\section{Optimal allocation of an edge placement budget}

An edge placement budget fixes the total variance that a set of error sources may contribute to the position of a printed edge. When each source can be made quieter at a price, the budget leaves open how the variance is to be shared. This section derives the cheapest sharing for costs inversely proportional to variance, and applies it to the division of metrology time between mask and wafer.

\subsection{Premises}

Let the edge error be a linear combination of $N$ source errors $x_i$,
\begin{equation}
e=\sum_{i=1}^{N} g_i x_i ,
\label{eq:linear}
\end{equation}
with fixed nonzero sensitivities $g_i$. The $x_i$ have zero mean, are mutually uncorrelated, and have variances $v_i>0$. All variances are squares of one standard deviation. Squaring \eqref{eq:linear} and averaging removes the cross terms, because $\langle x_i x_j\rangle=0$ for $i\neq j$. Hence
\begin{equation}
\langle e^2\rangle=\sum_i h_i v_i ,\qquad h_i=g_i^2>0 .
\label{eq:variance}
\end{equation}

Holding source $i$ at variance $v_i$ costs $c_i/v_i$, with $c_i>0$. The total cost is
\begin{equation}
C=\sum_i \frac{c_i}{v_i} .
\label{eq:cost}
\end{equation}
The task is to minimise $C$ over all $v_i>0$ that satisfy
\begin{equation}
\sum_i h_i v_i = V ,
\label{eq:constraint}
\end{equation}
where $V>0$ is the edge variance granted to these sources.

Averaged measurements obey this cost law. Let $x_i$ be the error of the mean of $n_i$ readings whose individual errors are uncorrelated, with zero mean and variance $s_i^2$. The mean carries each reading with weight $1/n_i$, so
\begin{equation}
v_i=\sum_{k=1}^{n_i}\frac{s_i^2}{n_i^2}=\frac{s_i^2}{n_i} .
\label{eq:averaging}
\end{equation}
If one reading takes the time $t_i$, the time spent is
\begin{equation}
n_i t_i=\frac{t_i s_i^2}{v_i},
\qquad\text{so that}\qquad c_i=t_i s_i^2 .
\label{eq:ci}
\end{equation}
The counts $n_i$ are first treated as continuous; whole-number counts are restored in the illustration.

\subsection{The stationary allocation}

Introduce a multiplier $\lambda$ for the constraint \eqref{eq:constraint} and form
\begin{equation}
\mathcal{L}=\sum_i\frac{c_i}{v_i}+\lambda\left(\sum_i h_i v_i-V\right).
\end{equation}
Setting the derivative with respect to $v_i$ to zero gives
\begin{equation}
-\frac{c_i}{v_i^2}+\lambda h_i=0
\quad\Longrightarrow\quad
v_i=\frac{1}{\sqrt{\lambda}}\sqrt{\frac{c_i}{h_i}} .
\label{eq:stationary}
\end{equation}
The first equation requires $\lambda>0$, and the positive root is taken because $v_i>0$. Define
\begin{equation}
a_i=\sqrt{c_i h_i},\qquad S=\sum_j a_j .
\end{equation}
Since $h_i\sqrt{c_i/h_i}=a_i$, inserting \eqref{eq:stationary} into \eqref{eq:constraint} gives
\begin{equation}
\frac{S}{\sqrt{\lambda}}=V
\quad\Longrightarrow\quad
\lambda=\frac{S^2}{V^2}.
\label{eq:lambda}
\end{equation}
The stationary allocation is therefore
\begin{equation}
v_i^*=\frac{V}{S}\sqrt{\frac{c_i}{h_i}}
=V\,\frac{\sqrt{c_i/h_i}}{\sum_j\sqrt{c_j h_j}} .
\label{eq:allocation}
\end{equation}
Its cost follows from $c_i/\sqrt{c_i/h_i}=a_i$:
\begin{equation}
C^*=\sum_i\frac{c_i}{v_i^*}
=\frac{S}{V}\sum_i a_i
=\frac{1}{V}\left(\sum_j\sqrt{c_j h_j}\right)^2 .
\label{eq:mincost}
\end{equation}

\subsection{Proof that it is the global minimum}

Stationarity alone does not establish a minimum. Consider therefore any allocation with $v_i>0$, let $U=\sum_i h_i v_i$ be the edge variance it produces, and define the shares
\begin{equation}
f_i=\frac{h_i v_i}{U},\qquad q_i=\frac{a_i}{S},
\qquad \sum_i f_i=\sum_i q_i=1 .
\label{eq:shares}
\end{equation}
Here $f_i$ is the fraction of the edge variance contributed by source $i$. From $v_i=Uf_i/h_i$ and $c_i h_i=a_i^2=S^2q_i^2$,
\begin{equation}
C=\sum_i\frac{c_i h_i}{U f_i}
=\frac{S^2}{U}\sum_i\frac{q_i^2}{f_i} .
\label{eq:costshares}
\end{equation}
Expanding a square and using both normalisations in \eqref{eq:shares},
\begin{equation}
\sum_i\frac{(q_i-f_i)^2}{f_i}
=\sum_i\frac{q_i^2}{f_i}-2\sum_i q_i+\sum_i f_i
=\sum_i\frac{q_i^2}{f_i}-1 .
\end{equation}
The cost of an arbitrary allocation is thus
\begin{equation}
C=\frac{S^2}{U}\left[1+\sum_i\frac{(q_i-f_i)^2}{f_i}\right].
\label{eq:identity}
\end{equation}

Each term of the sum is nonnegative, and the sum vanishes if and only if $f_i=q_i$ for every $i$. For $U=V$ this proves $C\geq S^2/V$, with equality if and only if
\begin{equation}
v_i=\frac{Vq_i}{h_i}=\frac{V}{S}\frac{\sqrt{c_i h_i}}{h_i}
=\frac{V}{S}\sqrt{\frac{c_i}{h_i}} ,
\end{equation}
which is \eqref{eq:allocation}. The minimum is global and unique.

The same identity covers a budget stated as an upper limit, $U\leq V$. Then $C\geq S^2/U\geq S^2/V$, and equality in the second step requires $U=V$. The cheapest allocation uses the whole budget.

\subsection{Consequences}

At the optimum the share of source $i$ in the edge variance is $q_i$. Its share in the cost is
\begin{equation}
\frac{c_i/v_i^*}{C^*}=\frac{a_iS/V}{S^2/V}=\frac{a_i}{S}=q_i .
\label{eq:equalshares}
\end{equation}
The two shares coincide: a source that receives a given fraction of the variance also receives that fraction of the expenditure.

The multiplier is the price of a tighter budget. Differentiating \eqref{eq:mincost} and using \eqref{eq:stationary},
\begin{equation}
-\frac{dC^*}{dV}=\frac{S^2}{V^2}=\lambda=\frac{c_i}{h_i (v_i^*)^2}
\qquad\text{for every } i .
\label{eq:price}
\end{equation}
At the optimum, a small reduction of edge variance costs the same per unit whichever source supplies it.

For two sources, an equal division of variance has $f_1=f_2=1/2$. Because $q_1+q_2=1$, one has $q_1-\tfrac12=\tfrac12(q_1-q_2)$ and $q_2-\tfrac12=-\tfrac12(q_1-q_2)$. Equation \eqref{eq:identity} with $U=V$ then gives
\begin{equation}
C_{\mathrm{eq}}=C^*\left[1+(q_1-q_2)^2\right].
\label{eq:equal}
\end{equation}

\subsection{Illustration: mask metrology time against wafer metrology time}

Consider a model patterning layer in which one mask serves $K$ wafer lots. The mask linewidth has an unknown bias $\delta_m$, measured at mask scale. Each lot has an unknown overlay offset $\delta_w$, defined as the displacement of the line centre at wafer scale. Let $R$ be the ratio of mask dimensions to wafer dimensions, and let $M$ be the mask error enhancement factor, defined by a printed linewidth change $M\delta_m/R$. With the line centre fixed, the right edge moves by half this change. Its displacement is
\begin{equation}
E=g_m\delta_m+\delta_w+r,\qquad g_m=\frac{M}{2R},
\end{equation}
where $r$ collects the errors that are not corrected.

The mask bias is estimated once, from $n_m$ readings. The overlay offset is estimated anew for each lot, from $n_w$ readings. Both estimates are subtracted by a correction that is taken to be exact. If $\epsilon_m$ and $\epsilon_w$ are the estimation errors, the edge error left over is $r-g_m\epsilon_m-\epsilon_w$. The three terms are taken as uncorrelated with zero mean, and $r$ has standard deviation $\sigma_0$. For a permitted total standard deviation $\sigma_t>\sigma_0$, the variance available to metrology is
\begin{equation}
V=\sigma_t^2-\sigma_0^2=\frac{g_m^2s_m^2}{n_m}+\frac{s_w^2}{n_w} .
\label{eq:metbudget}
\end{equation}
Here $s_m$ and $s_w$ are the standard deviations of single readings, and the variance is taken over repeated realisations of the mask and lot measurements. The left edge has the same variance, since the sign of $g_m$ drops out.

The cost is the total tool time over the $K$ lots, with mask and wafer tool time weighted equally:
\begin{equation}
T=t_m n_m+K t_w n_w .
\end{equation}
Thus $c_m=t_ms_m^2$, $c_w=Kt_ws_w^2$, $h_m=g_m^2$ and $h_w=1$, which give
\begin{equation}
a_m=g_ms_m\sqrt{t_m},\qquad a_w=s_w\sqrt{Kt_w},\qquad S=a_m+a_w .
\end{equation}
With $n_i=s_i^2/v_i$, the allocation \eqref{eq:allocation} becomes
\begin{equation}
n_m^*=\frac{g_ms_m}{\sqrt{t_m}}\frac{S}{V},\qquad
n_w^*=\frac{s_w}{\sqrt{Kt_w}}\frac{S}{V},\qquad
T^*=\frac{S^2}{V} .
\label{eq:counts}
\end{equation}
The ratio of mask time to wafer time is $a_m/a_w$, which falls as $K^{-1/2}$ when the other parameters are fixed.

The exercise prescribes $K=$ 25 lots, $R=$ 4 and $\sigma_t=$ 0.5~nm. The remaining parameters are assumed values of the model:
\begin{center}
\begin{tabular}{lll}
Assumed quantity & Mask & Wafer \\ \hline
Standard deviation of one reading & 1.2~nm (mask scale) & 0.8~nm \\
Time per reading & 20~s & 2~s \\
\end{tabular}
\end{center}
Also assumed are $M=$ 2.5 and $\sigma_0=$ 0.48~nm.

These values give $g_m=$ 0.3125 and a metrology budget $V=$ 0.0196~nm$^2$. The optimal variance shares, equal to the time shares by \eqref{eq:equalshares}, are $q_m=$ 0.229 for the mask and $q_w=$ 0.771 for the wafers. Equation \eqref{eq:counts} yields
\begin{center}
$n_m^*=$ 31.4,\qquad $n_w^*=$ 42.3,\qquad $T^*=$ 2744~s.
\end{center}
An equal division of the variance would take 3552~s by \eqref{eq:equal}.

The minimisation of the tool time at fixed metrology variance is plotted for continuous counts, with the total time and its mask and wafer parts drawn against the mask share $f_m$ of that variance. The budget $V=$ 0.0196~nm$^2$, the number of lots $K=$ 25 and the other parameters keep the values given above. As $f_m$ grows, the mask time falls and the wafer time rises; their sum is lowest at $f_m=q_m=$ 0.229, and the equal division lies on the rising side of this minimum.

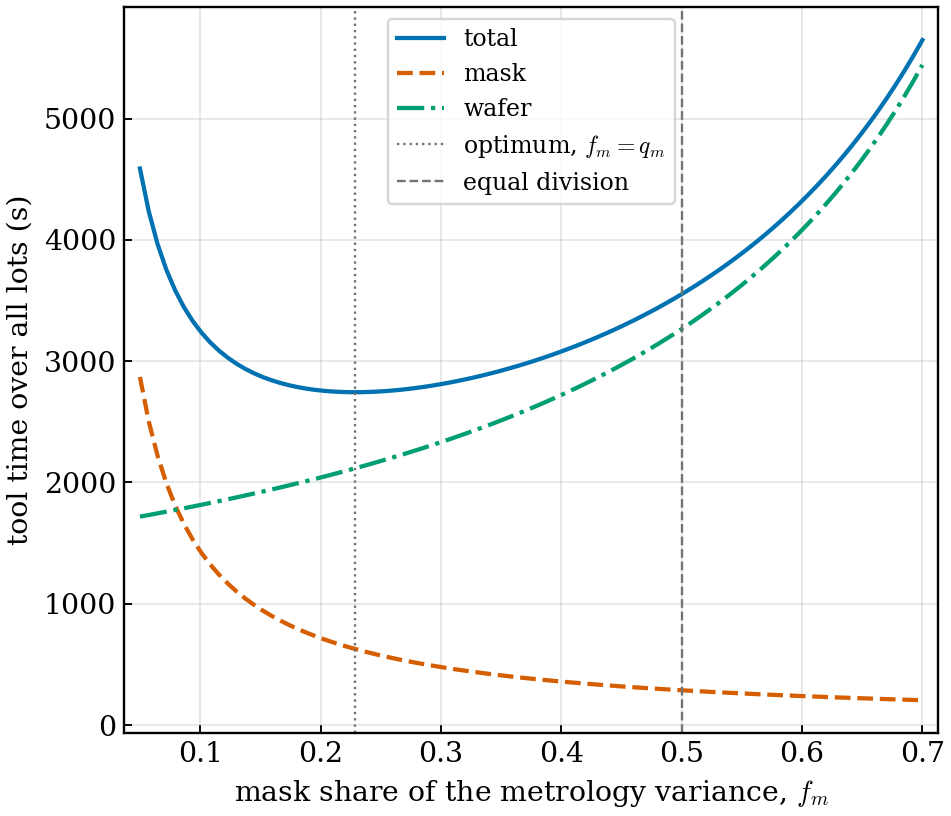

Whole-number counts follow in two steps. First round $n_w^*$ up to $n_w=$ 43. Then take for $n_m$ the smallest integer not less than $g_m^2s_m^2/(V-s_w^2/n_w)$, which is $n_m=$ 30. The resulting metrology variance is 0.01957~nm$^2$, within the budget, and the total time is 2750~s.

No whole-number plan within the budget is shorter. One mask reading takes $t_m=2\theta$, and one additional wafer reading in every lot takes $Kt_w=5\theta$, with $\theta=$ 10~s. Every whole-number plan therefore takes an integer multiple of $\theta$. The next smaller multiple below the time found is 2740~s, which lies below the lower bound $T^*$ and is excluded. The optimal plan for this model reads the mask linewidth 30 times once and the overlay 43 times in each lot.